# Harmonic potential theorem and the Mie line of a doped sphere

**Conventions.** SI units. $N$ equal particles have mass $m$ and signed charge $q$. The motion is non-relativistic, and the field $\mathbf E(t)$ is uniform in space. Define

$$M=Nm,\qquad \mathbf R=\frac1N\sum_i\mathbf r_i,\qquad \mathbf P=\sum_i\mathbf p_i,\qquad [R_j,P_k]=i\hbar\,\delta_{jk}.$$

The Hamiltonian is $H(t)=H_0-Nq\,\mathbf E(t)\cdot\mathbf R$ with

$$H_0=\sum_i\left(\frac{\mathbf p_i^2}{2m}+\frac{m\omega_0^2\mathbf r_i^2}{2}\right)+\sum_{i<j}v(\mathbf r_i-\mathbf r_j).$$

The interaction $v$ depends on coordinate differences alone. Wave functions have the exchange symmetry of the particles.

## Problem 1. Separate the centre of mass

Show that the field acts on the centre of mass and leaves the relative motion alone.

**Solution.** Expanding the squares of the differences gives

$$\sum_i\mathbf r_i^2=N\mathbf R^2+\frac1N\sum_{i<j}(\mathbf r_i-\mathbf r_j)^2,\qquad
\sum_i\mathbf p_i^2=\frac{\mathbf P^2}{N}+\frac1N\sum_{i<j}(\mathbf p_i-\mathbf p_j)^2 .$$

Hence

$$H(t)=\frac{\mathbf P^2}{2M}+\frac{M\omega_0^2\mathbf R^2}{2}-Nq\,\mathbf E\cdot\mathbf R+H_{\rm rel}.$$

$H_{\rm rel}$ contains $\mathbf r_i-\mathbf r_j$ and $\mathbf p_i-\mathbf p_j$. These commute with $\mathbf P$ and $\mathbf R$:

$$[\mathbf r_i-\mathbf r_j,\,\mathbf P]=0,\qquad [\mathbf p_i-\mathbf p_j,\,\mathbf R]=0 .$$

So $H_{\rm rel}$ commutes with $\mathbf R$, with $\mathbf P$ and with the field term.

## Problem 2. Move a state in phase space

For a c-number path $\mathbf x(t)$ and a real phase function $\theta(t)$ let

$$T(t)=e^{i\theta/\hbar}\,e^{iM\dot{\mathbf x}\cdot\mathbf R/\hbar}\,e^{-i\mathbf x\cdot\mathbf P/\hbar}.$$

Find $T^\dagger\mathbf RT$, $T^\dagger\mathbf PT$ and $i\hbar\,T^\dagger\dot T$.

**Solution.** The right factor shifts positions, the middle factor shifts momenta:

$$T^\dagger\mathbf RT=\mathbf R+\mathbf x,\qquad T^\dagger\mathbf PT=\mathbf P+M\dot{\mathbf x}.$$

Differentiate the factors in order:

$$\dot T=\frac{i}{\hbar}\left(\dot\theta+M\ddot{\mathbf x}\cdot\mathbf R\right)T-\frac{i}{\hbar}\,T\,\dot{\mathbf x}\cdot\mathbf P .$$

Multiply by $i\hbar T^\dagger$ from the left:

$$i\hbar\,T^\dagger\dot T=-\dot\theta-M\ddot{\mathbf x}\cdot(\mathbf R+\mathbf x)+\dot{\mathbf x}\cdot\mathbf P .$$

On a wave function $T$ acts as

$$(T\Phi)(\mathbf r_1,\dots,\mathbf r_N)=e^{i\theta/\hbar}e^{iM\dot{\mathbf x}\cdot\mathbf R/\hbar}\,\Phi(\mathbf r_1-\mathbf x,\dots,\mathbf r_N-\mathbf x).$$

$T$ is symmetric in the particles and preserves the exchange symmetry.

## Problem 3. Prove the theorem

Let $\Phi(t)$ solve the field-free equation $i\hbar\dot\Phi=H_0\Phi$. Choose $\mathbf x$ and $\theta$ so that $\Psi=T\Phi$ solves the equation with the field.

**Solution.** Insert $\Psi=T\Phi$ into $i\hbar\dot\Psi=H(t)\Psi$. It is satisfied if

$$i\hbar\,T^\dagger\dot T=T^\dagger H(t)T-H_0 .$$

By Problems 1 and 2 the right side is

$$\dot{\mathbf x}\cdot\mathbf P+\frac{M\dot{\mathbf x}^2}{2}+M\omega_0^2\,\mathbf x\cdot\mathbf R+\frac{M\omega_0^2\mathbf x^2}{2}-Nq\,\mathbf E\cdot(\mathbf R+\mathbf x).$$

The terms in $\mathbf P$ agree. The terms in $\mathbf R$ agree if

$$\boxed{\,m\ddot{\mathbf x}+m\omega_0^2\mathbf x=q\mathbf E(t)\,}$$

The c-numbers then require

$$\dot\theta=-M\ddot{\mathbf x}\cdot\mathbf x-\frac{M\dot{\mathbf x}^2}{2}-\frac{M\omega_0^2\mathbf x^2}{2}+Nq\,\mathbf E\cdot\mathbf x
=-\frac M2\left(\dot{\mathbf x}^2-\omega_0^2\mathbf x^2\right).$$

Start at $t=0$ in an eigenstate $\Phi_n$ of energy $E_n$, with $\mathbf x=\dot{\mathbf x}=0$ and $\theta=0$. Then $T(0)=1$ and

$$\Psi(t)=e^{i(\theta-E_nt)/\hbar}\,e^{iM\dot{\mathbf x}\cdot\mathbf R/\hbar}\,\Phi_n(\mathbf r_1-\mathbf x,\dots,\mathbf r_N-\mathbf x).$$

The phase factors have modulus one, so the density is carried rigidly:

$$n(\mathbf r,t)=n_n(\mathbf r-\mathbf x(t)).$$

The proof holds for any field strength and for any $v$ of the stated form.

## Problem 4. An interacting pair, written out

Two particles on a line repel with $v=2\hbar^2/[m(x_1-x_2)^2]$. At $t=0$ a constant force $qE=m\omega_0^2x_0$ is switched on. Give the driven state that starts from

$$\Phi_0=(x_1-x_2)^2\,e^{-m\omega_0(x_1^2+x_2^2)/2\hbar}.$$

**Solution.** The kinetic operator gives

$$-\frac{\hbar^2}{2m}\left(\partial_1^2+\partial_2^2\right)\Phi_0=\left[-\frac{2\hbar^2}{m(x_1-x_2)^2}+3\hbar\omega_0-\frac{m\omega_0^2}{2}(x_1^2+x_2^2)\right]\Phi_0 .$$

The repulsion and the well cancel the first and third terms. So $\Phi_0$ is an eigenstate with energy $3\hbar\omega_0$. The path from rest is

$$x(t)=x_0(1-\cos\omega_0t).$$

With $M=2m$, integration of $\dot\theta$ gives

$$\theta=m\omega_0x_0^2\left(\omega_0t+\tfrac12\sin2\omega_0t-2\sin\omega_0t\right).$$

The driven state is

$$\Psi=e^{i\theta/\hbar-3i\omega_0t}\,e^{im\dot x(x_1+x_2)/\hbar}\,(x_1-x_2)^2\,e^{-m\omega_0[(x_1-x)^2+(x_2-x)^2]/2\hbar}.$$

The factor $(x_1-x_2)^2$, which the repulsion shapes, is untouched by the drive.

## Problem 5. Energy taken from a pulse

A pulse of finite duration acts on an eigenstate of $H_0$. Find the energy $W$ that it leaves behind.

**Solution.** In an eigenstate the mean values of $\dot{\mathbf R}=\mathbf P/M$ and $\dot{\mathbf P}=-M\omega_0^2\mathbf R$ vanish. Hence $\langle\mathbf P\rangle=\langle\mathbf R\rangle=0$, and the shifts of Problem 2 give after the pulse

$$W=\frac M2\left(\dot{\mathbf x}^2+\omega_0^2\mathbf x^2\right).$$

Put $\boldsymbol\eta=\dot{\mathbf x}+i\omega_0\mathbf x$. The path equation becomes $\dot{\boldsymbol\eta}=i\omega_0\boldsymbol\eta+q\mathbf E/m$, so

$$\boldsymbol\eta(t)=\frac qm\,e^{i\omega_0t}\int_0^t\mathbf E(s)\,e^{-i\omega_0s}\,ds .$$

Since $W=M|\boldsymbol\eta|^2/2$,

$$W=\frac{Nq^2}{2m}\left|\int\mathbf E(s)\,e^{-i\omega_0s}\,ds\right|^2 .$$

The pulse enters through its Fourier component at $\omega_0$, and neither $v$ nor the initial eigenstate appears.

## Problem 6. Lines in a magnetic field

Add $\mathbf B=B\hat{\mathbf z}$ and let $\omega_c=qB/m$, with its sign. Which frequencies can a dipole transition have?

**Solution.** Replace $\mathbf p_i$ in $H_0$ by $\boldsymbol\pi_i=\mathbf p_i-q\mathbf A(\mathbf r_i)$ with $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. Let $\boldsymbol\Pi=\sum_i\boldsymbol\pi_i$. Then

$$[\Pi_x,\Pi_y]=i\hbar M\omega_c .$$

The interaction commutes with $\mathbf R$ and $\boldsymbol\Pi$. With $\mathbf R=(X,Y,Z)$ the remaining terms give

$$[H_0,X]=-\frac{i\hbar}{M}\Pi_x,\qquad [H_0,\Pi_x]=i\hbar M\omega_0^2X-i\hbar\omega_c\Pi_y,$$

$$[H_0,Y]=-\frac{i\hbar}{M}\Pi_y,\qquad [H_0,\Pi_y]=i\hbar M\omega_0^2Y+i\hbar\omega_c\Pi_x .$$

For $O=(X,\,Y,\,\Pi_x/M,\,\Pi_y/M)$ this is $[H_0,O_j]=\hbar\sum_kK_{jk}O_k$ with

$$K=\begin{pmatrix}0&0&-i&0\\0&0&0&-i\\ i\omega_0^2&0&0&-i\omega_c\\0&i\omega_0^2&i\omega_c&0\end{pmatrix}.$$

Take matrix elements $v_j=\langle f|O_j|i\rangle$ between eigenstates:

$$(E_f-E_i)\,v=\hbar Kv .$$

A non-zero $v$ requires $(E_f-E_i)/\hbar$ to be an eigenvalue of $K$. The characteristic equation is

$$\lambda^4-(2\omega_0^2+\omega_c^2)\lambda^2+\omega_0^4=0,$$

with roots $\lambda=\pm\omega_+,\ \pm\omega_-$, where

$$\boxed{\,\omega_\pm=\sqrt{\omega_0^2+\frac{\omega_c^2}{4}}\pm\frac{|\omega_c|}{2}\,}$$

Absorption has $E_f>E_i$ and selects the positive roots. This covers $\mathbf E\perp\mathbf B$. For $\mathbf E\parallel\mathbf B$ the pair $(Z,\Pi_z)$ does not feel $B$, and the line is at $\omega_0$. At $B=0$ all lines coincide at $\omega_0$.

The sense of rotation follows from $\zeta=\langle X\rangle+i\langle Y\rangle$. Without drive,

$$\ddot\zeta+i\omega_c\dot\zeta+\omega_0^2\zeta=0 .$$

The trial function $\zeta\propto e^{-i\omega t}$ gives $\omega^2-\omega_c\omega-\omega_0^2=0$. For $\omega_c<0$ the positive root is $\omega_-$ and the negative root is $-\omega_+$. Negative charges with $B>0$ thus turn anticlockwise, seen from $+z$, in the upper mode and clockwise in the lower one.

## Problem 7. The well of a jellium sphere

Model system: a doped semiconductor sphere of radius $a$. The ionised donors form a uniform fixed background of charge density $+en$. The $N=\tfrac43\pi a^3n$ electrons have charge $-e$ and an isotropic effective mass, again called $m$. Sphere and surroundings share one constant relative permittivity $\varepsilon_r$. Find the electron's potential energy $V(r)$ in the background.

**Solution.** The shells inside and outside $r$ contribute, for $r<a$,

$$V(r)=-\frac{ne^2}{\varepsilon_r\varepsilon_0}\left(\frac1r\int_0^rs^2\,ds+\int_r^as\,ds\right)=\frac{m\omega_0^2}{2}\left(r^2-3a^2\right),$$

$$\boxed{\,\omega_0^2=\frac{ne^2}{3\varepsilon_r\varepsilon_0m}\,}$$

This is the Mie frequency of the model. For $r>a$ the background acts as a point charge:

$$V(r)=-\frac{m\omega_0^2a^3}{r}.$$

$V$ and $V'$ are continuous at $r=a$. The shared permittivity leaves no image charges, so the electron repulsion $e^2/(4\pi\varepsilon_r\varepsilon_0|\mathbf r_i-\mathbf r_j|)$ is translation-invariant.

## Problem 8. What "without spill-out" buys

The well is harmonic for $r<a$ alone. Let $|0\rangle$ be the ground state at $B=0$, with energy $E_0$ and spherical density, and let $D=\sum_ix_i$. Derive the dipole spectrum in the limit without spill-out, and the shift of its mean when some electrons lie outside.

**Solution.** A density that fills the sphere crosses $r=a$ as soon as it is displaced. So work to first order in $\mathbf E$, where the transition strengths are $|\langle f|D|0\rangle|^2$. From $(H_0-E_0)|0\rangle=0$,

$$(H_0-E_0)D|0\rangle=-\frac{i\hbar}{m}P_x|0\rangle,\qquad (H_0-E_0)P_x|0\rangle=i\hbar\sum_i\partial_{x_i}V|0\rangle .$$

Write $\partial_xV=m\omega_0^2x+g$. The defect $g$ is zero for $r<a$ and $m\omega_0^2x(a^3/r^3-1)$ for $r>a$. Then

$$\left[(H_0-E_0)^2-(\hbar\omega_0)^2\right]D|0\rangle=\frac{\hbar^2}{m}\sum_ig(\mathbf r_i)|0\rangle .$$

Let $\hbar\omega_f=E_f-E_0$ and let $w_f=|\langle f|D|0\rangle|^2/\langle D^2\rangle$ be the normalised weights. The squared norm of both sides gives

$$\sum_fw_f\left(\frac{\omega_f^2}{\omega_0^2}-1\right)^2=\frac{\big\langle\big(\sum_ig(\mathbf r_i)\big)^2\big\rangle}{m^2\omega_0^4\langle D^2\rangle}.$$

"Without spill-out" is taken to mean the limit in which the right side vanishes. All dipole weight then collects at $\omega_0$, for any $N$ in the limit.

*Mean with spill-out.* Weight each line by its oscillator strength, proportional to $\omega_f|\langle f|D|0\rangle|^2$. Double commutators give

$$\sum_f(E_f-E_0)|\langle f|D|0\rangle|^2=\frac{\hbar^2N}{2m},\qquad
\sum_f(E_f-E_0)^3|\langle f|D|0\rangle|^2=\frac{\hbar^4}{2m^2}\Big\langle\sum_i\partial_{x_i}^2V\Big\rangle .$$

For a spherical density $\partial_x^2V$ may be replaced by $\nabla^2V/3$. This equals $m\omega_0^2$ inside and zero outside. With $N_{\rm out}$ the mean number of electrons at $r>a$,

$$\overline{\omega^2}=\omega_0^2\left(1-\frac{N_{\rm out}}{N}\right).$$

Define a spill length $\delta$ by $N_{\rm out}=4\pi a^2n\delta$. Then $N_{\rm out}/N=3\delta/a$. At fixed $\delta$ the mean tends to $\omega_0^2$ as $a\to\infty$.

## Problem 9. Apply it to a large doped sphere

Take $N=$ 1000 electrons at a donor density of 10¹⁹ cm$^{-3}$. The model assumes an effective mass of 0.1 free-electron masses and $\varepsilon_r=$ 10. Find the absorption lines without spill-out at $B=0$ and at $B=$ 10 T. Then find the root-mean-square frequency at $B=0$ for an assumed $\delta=$ 0.5 nm.

**Solution.** The radius is

$$a=\left(\frac{3N}{4\pi n}\right)^{1/3},$$

which is 28.8 nm. Problem 7 gives $\hbar\omega_0=$ 67.8 meV. The phase $2a\omega_0\sqrt{\varepsilon_r}/c$ of a wave across the diameter is 0.0626 rad. The uniform-field model sets it to zero.

At $B=0$ and without spill-out, Problem 8 puts all dipole absorption at this $\omega_0$. The electron repulsion does not shift or split the line. At fixed $n$, $m$ and $\varepsilon_r$ the line is also independent of $N$.

In the magnetic field $\hbar|\omega_c|=\hbar eB/m$ is 11.6 meV. Let $|0\rangle$ now be the ground state in the field, and let the defect terms again vanish on it. The commutators of Problem 6 then hold when applied to $|0\rangle$, and the same matrix $K$ fixes the lines. For $B>0$, with rotation seen from $+z$:

| Electron motion | Frequency | Photon energy (meV) |
|---|---|---|
| anticlockwise in the $xy$ plane | $\omega_+$ | 73.8 |
| along $\mathbf B$ | $\omega_0$ | 67.8 |
| clockwise in the $xy$ plane | $\omega_-$ | 62.3 |

The outer lines obey $\omega_+\omega_-=\omega_0^2$ and $\omega_+-\omega_-=|\omega_c|$. Their product measures $n/(\varepsilon_rm)$, and their difference measures $m$.

Compared with the line at $\omega_0$, which does not depend on the field, the anticlockwise line rises and the clockwise line falls as $B$ grows. The photon energies are plotted without spill-out, at fixed $n=$ 10¹⁹ cm$^{-3}$, $\varepsilon_r=$ 10 and an effective mass of 0.1 free-electron masses. All three lines start together at $B=0$, and in a strong field the upper one has moved visibly further from $\omega_0$ than the lower one.

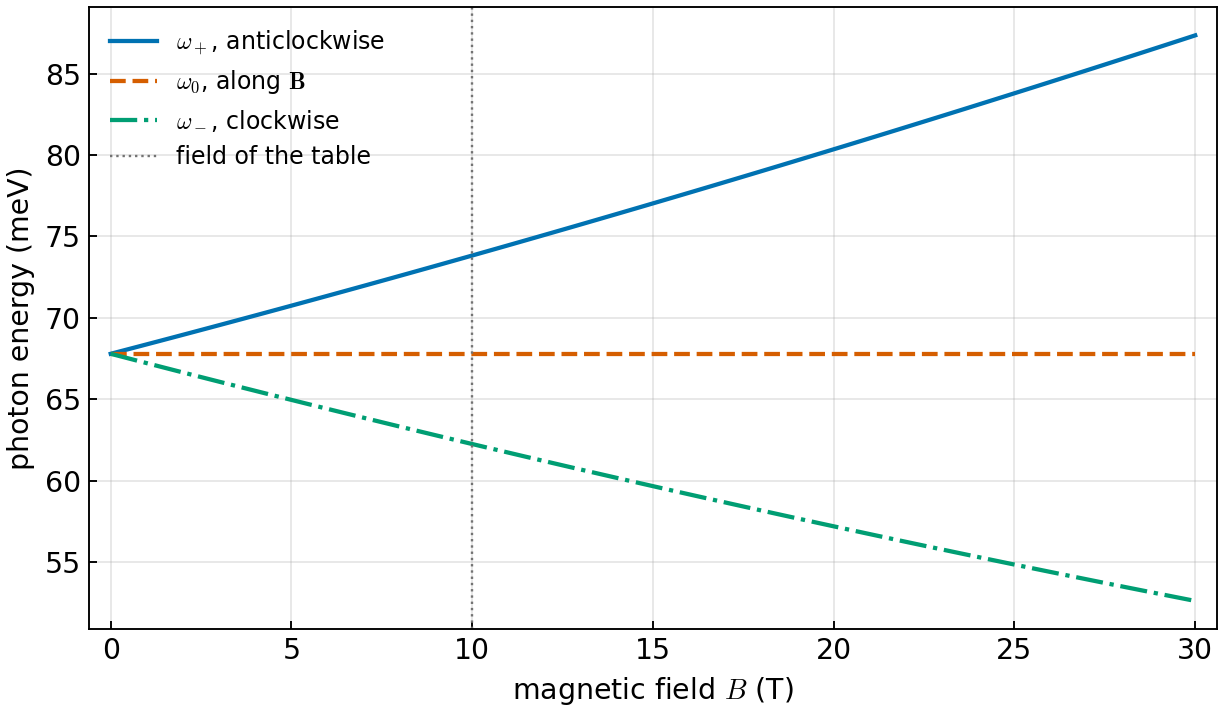

With the assumed spill length, $N_{\rm out}/N=3\delta/a$ is 5.21 percent. The root-mean-square frequency at $B=0$ is

$$\sqrt{\overline{\omega^2}}=\omega_0\sqrt{1-\frac{3\delta}{a}},$$

or 66.0 meV as a photon energy. It lies below the Mie value, because electrons outside the background feel no contribution to $\nabla^2V$.